# Oxygen-pressure exponent of metal-ion solubility in a dielectric

A pure metal M in contact with a dielectric film and with oxygen dissolves as ions of charge number $z$ by the reaction

$$\mathrm{M}+\frac z4\,\mathrm{O_2}\rightleftharpoons \mathrm{M}^{z+}+\frac z2\,\mathrm{O}^{2-}.\tag{1}$$

In a dilute neutral film the equilibrium concentration $c$ of metal ions depends on the oxygen pressure $p$ as

$$c\propto p^{\,m},\qquad m=\frac{z}{2(z+2)},\tag{2}$$

up to the pressure at which a separate metal oxide forms. For Al³⁺, $m=3/10$. Route 1 derives this from electrochemical potentials, and route 2 by counting the configurations of the film.

## Premises and notation

1. The metal, the film and an oxygen reservoir are in equilibrium with respect to reaction (1) at temperature $T$.
2. The metal is pure, and its free energy per atom $\mu_{\mathrm M}$ is independent of $p$.
3. The reservoir supplies oxygen atoms, each at half the chemical potential of an ideal O₂ gas, $\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+kT\ln P$. Here $P=p/p^\circ$, $p^\circ$ is a standard pressure and $k$ is Boltzmann's constant.
4. The host network is inert: it does not react with the metal or give up its own oxygen. O²⁻ means an excess ion added to the network.
5. Each kind of ion has its own set of sites, of number density $\nu$. The occupied fractions are $x$ for M$^{z+}$ and $y$ for O²⁻, so $c=\nu x$. The solution is dilute, $x,y\ll1$. The ions form no pairs or clusters, and their interaction is limited to the mean electrostatic potential.
6. The film contains no other charges, and the region considered is neutral:

$$zx=2y.\tag{3}$$

Let $g$ be the free-energy change of reaction (1) per metal atom at $p=p^\circ$, with the ions placed on specified, widely separated sites. It contains no configurational entropy and is independent of $p$. The elementary charge is $e$.

## Route 1: electrochemical potentials

Split reaction (1) into two half-reactions that exchange electrons with the metal:

$$\mathrm M\rightleftharpoons \mathrm M^{z+}+z\,\mathrm e^-,\qquad \tfrac12\mathrm{O_2}+2\,\mathrm e^-\rightleftharpoons \mathrm O^{2-}.$$

Take the electrostatic potential as zero inside the metal, so that the electron chemical potential $\mu_e$ is a constant of the metal. Let $\phi$ be the potential in the film and $u=e\phi/kT$. The electrochemical potentials of the dilute ions are

$$\tilde\mu_+=\mu_+^\circ+kT\ln x+ze\phi,\qquad \tilde\mu_-=\mu_-^\circ+kT\ln y-2e\phi .$$

Equilibrium of the half-reactions requires $\mu_{\mathrm M}=\tilde\mu_++z\mu_e$ and $\tfrac12\mu_{\mathrm{O_2}}+2\mu_e=\tilde\mu_-$. Define

$$g_+=\mu_+^\circ+z\mu_e-\mu_{\mathrm M},\qquad g_-=\mu_-^\circ-2\mu_e-\tfrac12\mu^\circ_{\mathrm{O_2}}.$$

Solving the two conditions for the site fractions gives

$$x=e^{-g_+/kT}\,e^{-zu},\qquad y=P^{1/2}\,e^{-g_-/kT}\,e^{2u}.\tag{4}$$

The first half-reaction plus $z/2$ times the second is reaction (1), so $g=g_++(z/2)g_-$, from which $\mu_e$ cancels. The potential cancels from the same combination of equations (4), which leaves the law of mass action:

$$x\,y^{z/2}=e^{-g/kT}P^{z/4}.\tag{5}$$

Neutrality fixes the potential. Inserting (4) into (3) and taking logarithms gives

$$u=\frac{1}{z+2}\left[\ln\frac z2+\frac{g_--g_+}{kT}-\frac12\ln P\right].\tag{6}$$

Substitute this into $\ln x=-g_+/kT-zu$. The energies combine as $(2g_++zg_-)/(z+2)=2g/(z+2)$, and therefore

$$\boxed{\,x=\left(\frac2z\right)^{z/(z+2)}\exp\!\left[-\frac{2g}{(z+2)kT}\right]P^{\,z/[2(z+2)]}\,}\tag{7}$$

which proves (2).

The pressure does not appear in the cation's own equation in (4), so oxygen acts on the metal ions through the potential. By (6), a unit increase of $\ln P$ lowers $u$ by $1/[2(z+2)]$. An ion of charge $ze$ responds with an increase of $\ln x$ that is $z$ times as large.

## Route 2: counting neutral configurations

Take a volume $V$ of film with $N=\nu V$ sites of each kind, and admit the states of zero total charge. Let $a$ and $b$ be the smallest positive integers with $za=2b$; for Al³⁺ they are $a=2$ and $b=3$. Every neutral state then holds $an$ cations and $bn$ anions, with $n=0,1,2,\dots$ The ions are placed independently, so $n$ counts neutral sets of ions without implying that they are bound.

Raising $n$ by one takes $a$ atoms from the metal and $b$ oxygen atoms from the reservoir. By premise 3 and the definition of $g$, this costs the free energy $ag-(b/2)kT\ln P$, whose Boltzmann factor is

$$w=e^{-ag/kT}P^{\,b/2}.\tag{8}$$

Multiplying by the number of ways to place the ions gives the statistical weight of $n$:

$$W_n=\binom{N}{an}\binom{N}{bn}\,w^{\,n}.\tag{9}$$

Successive weights have the ratio

$$\frac{W_{n+1}}{W_n}=w\prod_{i=1}^{a}\frac{N-an-i+1}{an+i}\;\prod_{j=1}^{b}\frac{N-bn-j+1}{bn+j}.$$

Each factor in the products decreases with $n$, so the distribution has a single peak. For $1\ll n\ll N$ the ratio becomes

$$\frac{W_{n+1}}{W_n}\simeq\left(\frac{n_*}{n}\right)^{a+b},\qquad n_*=N\left(\frac{w}{a^ab^b}\right)^{1/(a+b)},\tag{10}$$

and the peak lies at $n_*$, where the ratio passes through one.

Near the peak, $\ln(W_{n+1}/W_n)\simeq-(a+b)(n-n_*)/n_*$. Summing these increments gives a Gaussian in $n$ with variance

$$\sigma^2=\frac{n_*}{a+b}.\tag{11}$$

The relative width $\sigma/n_*$ vanishes as $n_*$ grows, so the mean $\langle n\rangle$ can be replaced by $n_*$. The cation fraction is then

$$x=\frac{an_*}{N}=\left(\frac ab\right)^{b/(a+b)}\exp\!\left[-\frac{ag}{(a+b)kT}\right]P^{\,b/[2(a+b)]}.\tag{12}$$

Since $b/a=z/2$, we have $b/(a+b)=z/(z+2)$ and $a/(a+b)=2/(z+2)$. Equation (12) is thus equation (7), prefactor included. In this form the exponent is the number of O₂ molecules consumed, $b/2$, divided by the number of independently placed ions produced, $a+b$.

The exponent also follows from the fluctuations. Differentiating $\langle n\rangle=\sum nW_n/\sum W_n$ gives $d\langle n\rangle/d\ln w=\langle n^2\rangle-\langle n\rangle^2=\sigma^2$. With (8), the local exponent at any volume is

$$m=\frac{d\ln\langle n\rangle}{d\ln P}=\frac b2\,\frac{\sigma^2}{\langle n\rangle},\tag{13}$$

and inserting (11) with $\langle n\rangle=n_*$ returns (2).

## What each route assumes

### Route 1: a mean potential and local neutrality

Route 1 treats $x$ and $y$ as continuous variables and takes the logarithmic form of the chemical potentials as given. It lets each ion equilibrate separately with the electrons of the metal, and it imposes (3) at the point considered.

Poisson's equation sets the length over which neutrality is established. By (4), a small departure $\delta u$ from the value (6) produces the charge density

$$\rho=-e\nu\,(z^2x+4y)\,\delta u=-z(z+2)\,ec\,\delta u .$$

In a film of relative permittivity $\varepsilon_r$ this gives

$$\nabla^2\delta u=\frac{\delta u}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon_r\varepsilon_0kT}{z(z+2)\,e^2c}}.\tag{14}$$

The departure decays over the screening length $\lambda$. Route 1 therefore describes the interior of a film much thicker than $\lambda$.

### Route 2: a neutral volume with many ions

Route 2 needs no half-reactions and no single-ion chemical potentials, and it obtains the configurational entropy by counting. It assumes that all placements of the ions have the same energy and excludes charged states from the start. It therefore yields the fluctuations (11), but neither $\phi$ nor $\lambda$.

Replacing the sum by its peak requires $n_*\gg1$. For $z=3$ in the dilute limit, (9) reduces to

$$W_n=\frac{(2^2\,3^3\,n_*^5)^n}{(2n)!\,(3n)!}.$$

Summing these weights numerically and using (13) gives:

| $n_*$ | $\langle n\rangle$ | local exponent $m$ |
|---|---|---|
| 0.1 | 9.00 × 10⁻⁵ | 1.4999 |
| 1 | 0.970 | 0.2439 |
| 10 | 9.90 | 0.3031 |
| 100 | 99.9 | 0.3003 |

The exponent tends to $3/10$ for large $n_*$. In a volume held neutral with $n_*\ll1$, the states $n=0$ and $n=1$ dominate, so $\langle n\rangle\propto w$ and the exponent is $b/2=3/2$.

Equation (13), evaluated with the dilute weights $W_n$ for $z=3$, connects these two limits, as the plot of $m$ against $n_*$ shows. The exponent falls from $3/2$, dips below $3/10$ near $n_*$ = 1, where it is 0.244, and then settles toward $3/10$. A volume holding only a few neutral sets of ions thus already follows (2) closely.

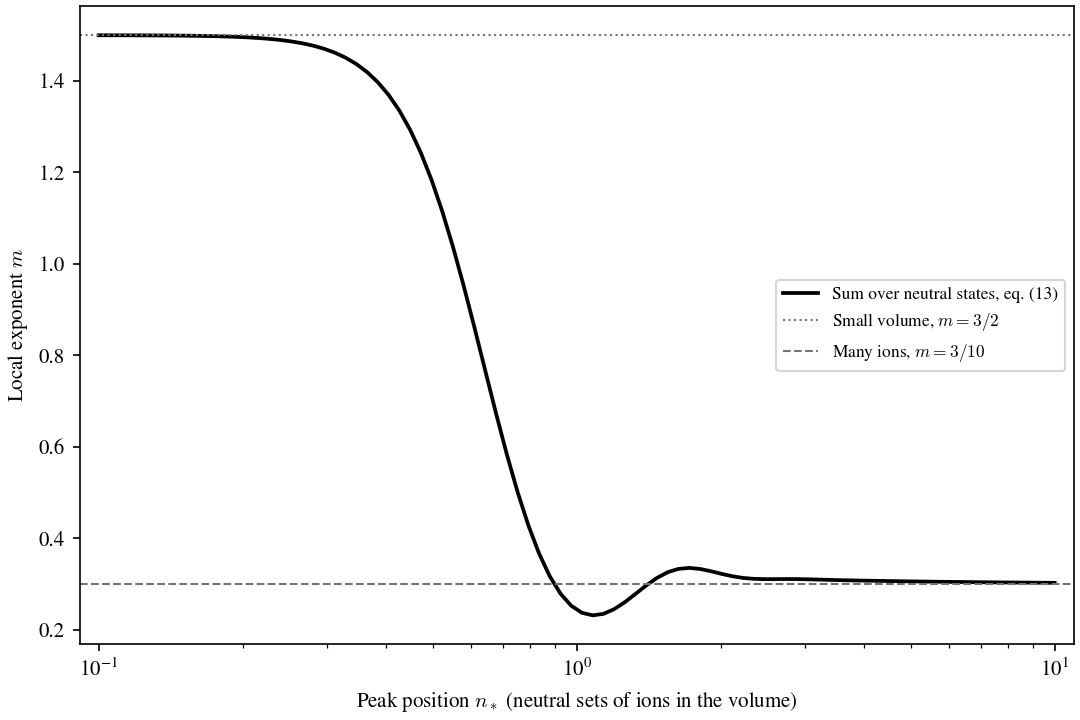

### Both routes: no other charges

Suppose premise 6 is changed to allow a fixed charge density $e\nu s$, so that neutrality reads $zx+s=2y$. Then $z\,dx=2\,dy$, and differentiating the logarithm of (5) gives

$$\frac{d\ln x}{d\ln P}=\frac{zy}{4y+z^2x}.\tag{15}$$

For $s=0$ this is (2). A dominant positive background fixes $y\gg x$, and the exponent tends to $z/4$. A dominant negative background fixes $x\gg y$, and the exponent tends to zero.

### Both routes: no separate oxide

Let $g_{\rm ox}$ be the standard free energy of formation of the pure oxide $\mathrm{MO}_{z/2}$ per metal atom. Forming it from the metal changes the free energy by $g_{\rm ox}-(z/4)kT\ln P$, which is negative above the pressure

$$p_{\rm ox}=p^\circ\exp\!\left(\frac{4g_{\rm ox}}{zkT}\right).$$

Define $\Delta=g-g_{\rm ox}$, the standard free energy of dissolving the oxide as separated ions, per metal atom. For $p\le p_{\rm ox}$, equation (7) becomes

$$c=c_{\rm ox}\left(\frac{p}{p_{\rm ox}}\right)^{m},\qquad c_{\rm ox}=\nu\left(\frac2z\right)^{z/(z+2)}\exp\!\left[-\frac{2\Delta}{(z+2)kT}\right].\tag{16}$$

Above $p_{\rm ox}$, let the film equilibrate with the oxide in place of the metal. The chemical potential of M is then lowered by $(z/4)kT\ln(p/p_{\rm ox})$, which multiplies the right side of (5) by $(p_{\rm ox}/p)^{z/4}$. The pressure cancels, and the concentration stays at $c_{\rm ox}$.

## Al³⁺ at a model Al/silica interface

For $z=3$, reaction (1) and its result are

$$\mathrm{Al}+\tfrac34\,\mathrm{O_2}\rightleftharpoons\mathrm{Al}^{3+}+\tfrac32\,\mathrm O^{2-},\qquad c=c_{\rm ox}\left(\frac{p}{p_{\rm ox}}\right)^{3/10}.$$

A tenfold rise in pressure below $p_{\rm ox}$ multiplies the concentration by 2.00. At $T$ = 700 K, equation (6) shows that the same rise lowers the potential of the neutral interior by 13.9 mV.

Represent the silica by an inert network as in premise 4, with the assumed parameters $\Delta$ = 3 eV, $\nu$ = 1 × 10²² cm⁻³ and $\varepsilon_r$ = 4. Equations (14) and (16) give the following values, which belong to this model:

| $p/p_{\rm ox}$ | $c$ (cm⁻³) | $\lambda$ (nm) |
|---|---|---|
| 1 | 1.80 × 10¹³ | 222 |
| 0.1 | 9.01 × 10¹² | 314 |
| 0.01 | 4.52 × 10¹² | 444 |
| 0.001 | 2.26 × 10¹² | 627 |

The largest cation fraction, reached at $p_{\rm ox}$, is 1.80 × 10⁻⁹, so the model is dilute over the whole range. The screening length varies as $p^{-3/20}$ and is shortest at $p_{\rm ox}$. In this model the $3/10$ law thus applies to the interior of films much thicker than 222 nm, and the required thickness grows as the pressure falls.